# Highest level written through an n-channel access transistor

**Conventions.** Potentials are measured from ground. The wordline is held at $V_{PP}$, the bitline at its high level $V_H$, and the body at $-V_b$ with $V_b\ge 0$. The cell node has the potential $V$ and starts the write at $V=0$. A threshold voltage $V_T$ is measured from gate to source, and the source of an n-channel transistor is its terminal at the lower potential. $V_{T0}$ is the threshold at zero source-to-body voltage, $\phi>0$ the surface potential at the onset of inversion in that state, and $g>0$ the body factor, with the unit $\mathrm{V^{1/2}}$.

**Premises.** Below threshold the channel holds no mobile charge. Leakage is zero. The level sought is the one before the wordline falls.

## 1. At the line “the threshold rises with the cell”

> $V_T(V)=V_{T0}+g\left(\sqrt{\phi+V+V_b}-\sqrt{\phi}\right)$

**Problem.** Derive this law for a planar gate over a uniformly doped p-type body with acceptor density $N_A$, permittivity $\varepsilon$, gate capacitance per area $C_{ox}$ and flat-band voltage $V_{FB}$. Is $V_{T0}$ the threshold seen by an empty cell?

**Solution.** Let the body be fully depleted to a depth $w$ and neutral below. The field at depth $x$ is $qN_A(w-x)/\varepsilon$, and its integral is the band bending

$$\psi=\int_0^w\frac{qN_A(w-x)}{\varepsilon}\,dx=\frac{qN_Aw^2}{2\varepsilon}.$$

The depletion charge per area therefore has the magnitude $qN_Aw=\sqrt{2\varepsilon qN_A\psi}$. Let $Q$ be the magnitude of the mobile charge per area. The voltage from gate to body is $V_{PP}+V_b$, and it divides as

$$V_{PP}+V_b=V_{FB}+\psi+g\sqrt{\psi}+\frac{Q}{C_{ox}},\qquad g=\frac{\sqrt{2\varepsilon qN_A}}{C_{ox}}.$$

Now comes the step that brings in the cell. Where an inverted channel has the potential $v$, it lies $v+V_b$ above the body. The band bending is taken as pinned at $\psi=\phi+v+V_b$. Insertion cancels $V_b$ outside the root:

$$\frac{Q}{C_{ox}}=V_{PP}-v-V_{FB}-\phi-g\sqrt{\phi+v+V_b}.$$

At zero source-to-body voltage the gate-to-source voltage that makes $Q$ vanish is $V_{T0}=V_{FB}+\phi+g\sqrt{\phi}$. Eliminating $V_{FB}$ gives

$$\frac{Q}{C_{ox}}=V_{PP}-v-V_T(v)\equiv f(v),$$

with $V_T$ as in the quoted line.

The answer to the question is no if $V_b>0$. An empty cell has $V=0$ but a source-to-body voltage $V_b$, so its threshold is $V_T(0)=V_{T0}+g(\sqrt{\phi+V_b}-\sqrt{\phi})$, which exceeds $V_{T0}$.

## 2. At the line “the stored level is the lesser of the two”

> $V_\infty=\min(V_{max},V_H)$

**Problem.** Let $V_{max}$ be the level at which $f$ vanishes, and let $f(0)>0$. Show that the cell tends to the lesser of $V_{max}$ and $V_H$. Where does the starting level enter?

**Solution.** During the write the cell lies below the bitline, so the cell node is the source. This is why the rising potential $V$ stands in the threshold, and not the fixed $V_H$.

Take a channel of length $L$ and width $Z$ with constant mobility $\mu$, and let $x$ run from the cell to the bitline. The current into the cell is $I=\mu Z\,Q\,dv/dx$. Where $f$ is negative, $Q$ is zero, and the length of that pinched-off stretch is neglected as a premise. Integration along the channel gives

$$I(V)=k\int_V^{V_H}\max\bigl(0,f(v)\bigr)\,dv,\qquad k=\frac{\mu ZC_{ox}}{L}.$$

The derivative

$$f'(v)=-1-\frac{g}{2\sqrt{\phi+v+V_b}}$$

is negative, so $f$ falls steadily from $f(0)>0$ and has one zero $V_{max}>0$. The integral is then positive if $V$ lies below both $V_H$ and $V_{max}$. It is zero at the lesser of them: either the interval has shrunk to nothing, or no part of it carries charge.

With a constant storage capacitance $C_s$ whose other plate is held at a fixed potential, $C_s\,dV/dt=I(V)$. The cell rises as long as it is below the lesser level and cannot pass it, because the current vanishes there. It cannot settle lower either, since the current at any lower level is positive. Hence $V_\infty=\min(V_{max},V_H)$.

The starting level enters if $V_{max}<V_H$. A cell that begins between these two values has $f<0$ at both ends of the channel. No current flows, and the cell keeps its old level. The stated minimum thus belongs to a write that starts at or below it, as the start at $V=0$ does.

## 3. At the line “solving for the cell voltage”

> $V_{max}=u^2-\phi-V_b$

**Problem.** Solve $f(V_{max})=0$ in closed form and justify the choice of root.

**Solution.** The unknown occurs both plainly and under a root. Take the root itself as the unknown,

$$u=\sqrt{\phi+V_{max}+V_b}\ge 0,\qquad V_{max}=u^2-\phi-V_b.$$

The cutoff condition $V_{PP}-V_{max}=V_T(V_{max})$ becomes

$$u^2+gu-A=0,\qquad A=V_{PP}-V_{T0}+g\sqrt{\phi}+\phi+V_b.$$

The premise $f(0)>0$ reads $A>\phi+V_b+g\sqrt{\phi+V_b}$, so $A$ is positive. The product of the two solutions is $-A$, and they have opposite signs. As a square root, $u$ must be the positive one:

$$u=-\frac g2+\sqrt{\frac{g^2}{4}+V_{PP}-V_{T0}+g\sqrt{\phi}+\phi+V_b}.$$

The choice matters. Isolating the root in the cutoff condition and squaring would admit the negative solution $u_-$ as well. It belongs to the potential $V_-=u_-^2-\phi-V_b$, for which $f(V_-)=-2g|u_-|$. That is not zero, so $V_-$ is no cutoff level.

Two checks follow. For $g\to0$ the result becomes $V_{max}=V_{PP}-V_{T0}$, the level for a fixed threshold. For $g>0$, replacing $u^2$ by $A-gu$ gives

$$V_{max}=V_{PP}-V_{T0}-g\left(u-\sqrt{\phi}\right),$$

which is again $V_{PP}-V_T(V_{max})$.

The auxiliary quantity also has a meaning. With $V_{T0}$ from Problem 1, $A=V_{PP}+V_b-V_{FB}$. The quadratic is then the voltage balance of Problem 1 with $Q=0$ and $\psi=u^2$. So $u^2$ is the band bending that the gate produces in the body without mobile charge. The cell cuts off when inversion at its end of the channel would need all of that bending.

## 4. At the line “a higher wordline raises the cutoff level”

**Problem.** By how much does $V_{max}$ follow a small change of the wordline, and of the body bias? The other parameters stay fixed.

**Solution.** Differentiating $u^2+gu=A$ gives $(2u+g)\,du=dA$, and both $V_{PP}$ and $V_b$ enter $A$ with the factor 1. With

$$n=1+\frac{g}{2u}$$

the slopes are

$$\frac{\partial V_{max}}{\partial V_{PP}}=\frac{2u}{2u+g}=\frac1n,\qquad
\frac{\partial V_{max}}{\partial V_b}=\frac{2u}{2u+g}-1=-\frac{g}{2u+g}=-\left(1-\frac1n\right).$$

Since $n>1$, the cutoff level gains less than the wordline does. Part of each step is spent on the threshold, which rises with the cell. A more negative body lowers the cutoff level.

The two slopes can be checked against each other. Raise the wordline and the body together by $\delta$, which means $V_b\to V_b-\delta$. To first order $V_{max}$ changes by $\delta/n+\delta(1-1/n)=\delta$. It must, because this is a mere shift of the reference potential.

## 5. At the line “the wordline must exceed the bitline by a threshold”

> $V_{PP}\ge V_H+V_T$

**Problem.** At which source potential is this $V_T$ to be taken? Compare the headroom on the wordline with the distance $V_{max}-V_H$.

**Solution.** The full bitline level is the limit of the write if $V_{max}\ge V_H$. As $f$ decreases and vanishes at $V_{max}$, this is equivalent to $f(V_H)\ge0$, or

$$V_{PP}\ge V_{PP,min}=V_H+V_T(V_H)=V_H+V_{T0}+g\left(\sqrt{\phi+V_H+V_b}-\sqrt{\phi}\right).$$

The threshold is that of the full cell. Taking the threshold of the empty cell would set the wordline too low by $V_T(V_H)-V_T(0)$.

The headroom on the wordline is

$$h=V_{PP}-V_{PP,min}=f(V_H).$$

For $V_{max}>V_H$ it can be written as an integral over the slope of $f$:

$$h=\int_{V_H}^{V_{max}}\left(1+\frac{g}{2\sqrt{\phi+v+V_b}}\right)dv>V_{max}-V_H.$$

The distance between the two levels therefore understates the amount by which the wordline may drop. At fixed $g$, $\phi$ and $V_b$, the wordline and $V_{T0}$ enter $f$ through their difference. So $h$ is also the amount by which $V_{T0}$ may rise before the full level is lost.

## 6. At the line “the cell charges to its final level”

**Problem.** Find how the remainder vanishes at late times, first for $V_H<V_{max}$ and then for $V_{max}<V_H$.

**Solution.** *The bitline sets the level.* Let $y=V_H-V$. For small $y$ the integrand in $I$ is $f(V_H)=h$ to leading order, so $I=khy$ and

$$\frac{dy}{dt}=-\frac{y}{\tau},\qquad \tau=\frac{C_s}{kh}.$$

The remainder decays exponentially. The headroom of Problem 5 sets the time constant: half the headroom doubles $\tau$.

*The cutoff sets the level.* Let $y=V_{max}-V$. Near its zero, $f(v)=n(V_{max}-v)$ to leading order, since $f'(V_{max})=-n$. The integral from $V$ to $V_{max}$ is $ny^2/2$, and

$$\frac{dy}{dt}=-\frac{kn}{2C_s}\,y^2,\qquad y(t)=\frac{y_0}{1+kn\,y_0t/(2C_s)}.$$

Here $y_0$ is the remainder at a time $t=0$ chosen late enough for the leading order to hold. For long times $y$ tends to $2C_s/(knt)$, whatever $y_0$ was. Halving the remainder then takes a doubling of the elapsed time, whereas in the exponential case it takes the fixed time $\tau\ln2$.

In both cases the final level is a limit and is not reached in finite time. A level written in a finite time lies below $\min(V_{max},V_H)$.

## 7. At the line “hence the boosted wordline”

**Problem.** A recessed-channel cell works with an array voltage $V_H=$ 1.5 V and a wordline at $V_{PP}=$ 3 V. Model it by the threshold law of Problem 1 with the assumed values $V_{T0}=$ 0.9 V, $g=$ 0.4 $\mathrm{V^{1/2}}$, $\phi=$ 0.9 V and $V_b=$ 0.5 V. Find the stored level, the headroom, and the level that a wordline at the array voltage would give. With an assumed ratio $C_s/k=$ 0.5 V ns, find the time to reach 1.4 V from an empty cell.

**Solution.** The planar derivation does not fix the coefficients of a recessed channel. The square-root law with the assumed coefficients is therefore a premise here, as is the current law of Problem 2, and the results are those of the model.

The formulas of Problem 3 give, for the two wordline voltages:

| Quantity | Boosted wordline | Wordline at array voltage |
|---|---:|---:|
| $V_{PP}$ in V | 3.000 | 1.500 |
| $A$ in V | 3.879 | 2.379 |
| $u$ in $\mathrm{V^{1/2}}$ | 1.780 | 1.355 |
| $V_{max}$ in V | 1.768 | 0.437 |
| $V_T(V_{max})$ in V | 1.232 | 1.063 |
| Stored level in V | 1.500 | 0.437 |

In each column the cutoff level and its threshold add up to the wordline voltage, as the cutoff condition demands.

*Stored level.* With the boosted wordline $V_{max}$ lies above the bitline level, so the bitline decides and the cell tends to 1.500 V. A fixed threshold $V_{T0}$ would have put the cutoff at 2.100 V, too high by 0.332 V. With the wordline at the array voltage the transistor cuts off first, and the cell tends to 0.437 V.

*Headroom.* The threshold of the full cell is $V_T(V_H)=$ 1.202 V. The wordline needs at least

$V_{PP,min}=$ 2.702 V,

which leaves the headroom $h=$ 0.298 V. The distance $V_{max}-V_H$ is 0.268 V, smaller than $h$ as Problem 5 requires. If $V_{T0}$ rises by less than $h$ while the other parameters stay fixed, the final level remains that of the bitline.

The stored level climbs with the wordline voltage and turns flat at $V_{PP,min}$, where the cutoff reaches the bitline level. The plot shows $V_\infty$ against $V_{PP}$ for $V_H=$ 1.5 V, $V_{T0}=$ 0.9 V, $\phi=$ 0.9 V and $V_b=$ 0.5 V, once with $g=$ 0.4 $\mathrm{V^{1/2}}$ and once with the fixed threshold of $g=0$. The fixed threshold would place the bend at 2.400 V, too low by 0.302 V.

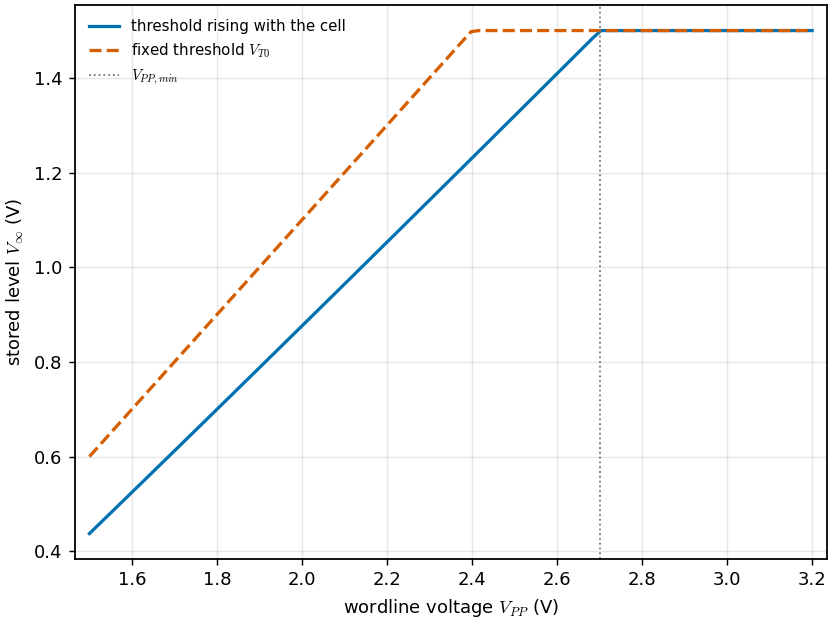

*Time.* For $V_H<V_{max}$ the function $f$ is positive throughout the integral for the current, and integration gives $I=kG(V)$ with

$$\begin{aligned}G(V)={}&\left(V_{PP}-V_{T0}+g\sqrt{\phi}\right)(V_H-V)-\frac{V_H^2-V^2}{2}\\&-\frac{2g}{3}\left[(\phi+V_H+V_b)^{3/2}-(\phi+V+V_b)^{3/2}\right].\end{aligned}$$

Separating the variables in $C_s\,dV/dt=kG(V)$ and writing $V_1$ for the target level,

$$t_1=\frac{C_s}{k}\int_0^{V_1}\frac{dV}{G(V)}.$$

For $V_1=$ 1.4 V this is $t_1=$ 2.58 ns. The late time constant is $\tau=C_s/(kh)=$ 1.68 ns.

The boosted wordline thus does two things in this model. It lifts the cutoff above the bitline level, so that the full level becomes the limit of the write, and its headroom $h$ sets the rate at which the last part of that level is approached.